Copper islands on a flat barrier are modelled here as equal spherical caps at random sites, overlapping without changing shape. All four curves belong to the moment when the copper first forms a connected path. They differ in one parameter that isn't printed: the contact angle $\theta$, measured through the copper.

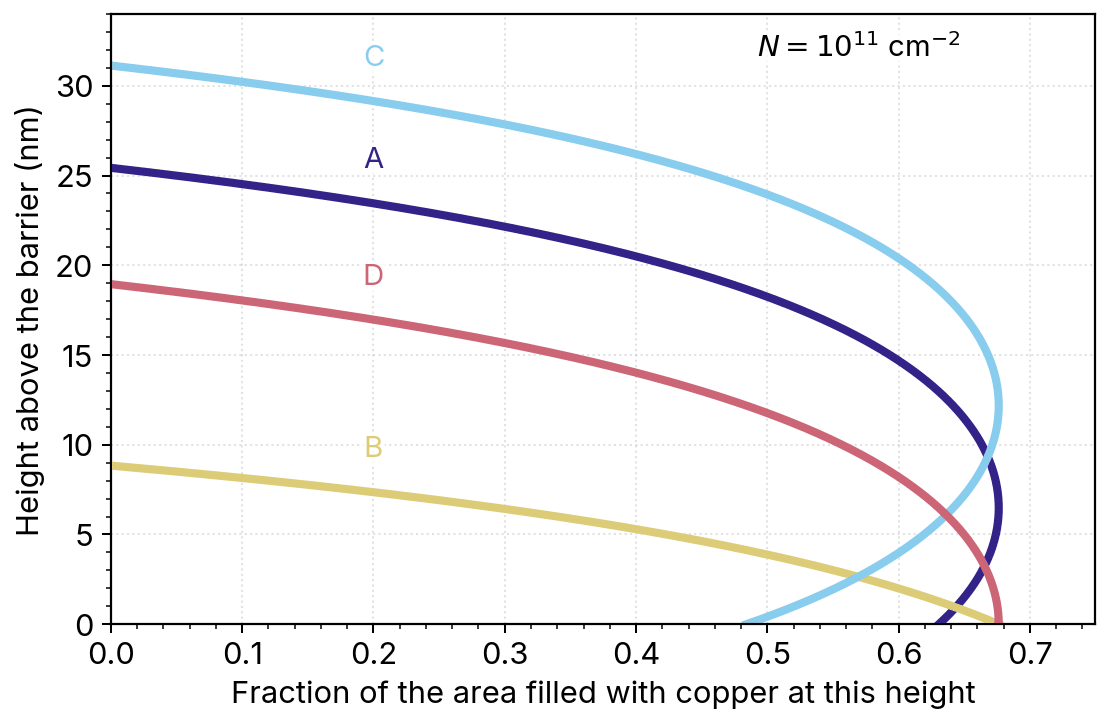

Two heights per curve are enough: where it ends on the left axis (the top of the islands), and where it reaches furthest right (their widest section). The second is hard to judge on a steep curve, so use symmetry. A leaves the barrier at a fraction that it regains near 13 nm, and its widest section lies halfway between. The same works for C.

| Curve | Top (nm) | Widest section (nm) | Difference (nm) |
|---|---|---|---|
| A | 25.5 | 6.5 | 19 |
| B | 9 | 0 | 9 |
| C | 31 | 12 | 19 |
| D | 19 | 0 | 19 |

The tops are good to about half a nanometre, the widest sections of A and C to about one.

The last column shows that A, C and D are one curve slid up or down and cut off by the barrier. When a sphere's centre lies at or above the barrier, its widest section passes through the centre, so the difference is the sphere's radius, 19 nm. The height of the centre then gives the angle:

$$\cos\theta=-\frac{\text{height of centre}}{\text{radius}}$$

For A this is $-6.5/19=-0.34$, so $\theta\approx110^\circ$. For C it is $-12/19=-0.63$, so $\theta\approx129^\circ$. D has its centre on the barrier: a hemisphere, $90^\circ$. An error of 1 nm in the height of A's centre would shift its angle by about $3^\circ$.

B breaks the pattern. Like D, it is widest at the barrier, but it arrives there at a slant, while D arrives vertically. B's sides are still spreading outwards where the barrier cuts them, so its sphere is centred below the barrier and 9 nm is only the cap's height. The missing length is on the horizontal axis. Read the fraction $f$ where B meets the barrier and insert it in

$$r=\sqrt{\frac{-\ln(1-f)}{\pi N}},\qquad N=10^{-3}\ \mathrm{nm^{-2}},$$

where $N$ is the number of islands per area and $r$ the radius of the section. The formula holds because a point stays free of copper only if no island centre lies within $r$ of it, which for random sites has probability $e^{-\pi Nr^2}$.

Your fraction should return 19 nm again. Islands connect through their widest sections, so at equal density all four shapes need the same reach. For a cap of height $h$ on a base of radius $r$,

$$\tan\frac{\theta}{2}=\frac{h}{r}=\frac{9}{19},$$

which gives $\theta\approx51^\circ$. The sphere behind B has radius $(r^2+h^2)/2h\approx25$ nm: the lowest islands in the figure are cut from the largest sphere.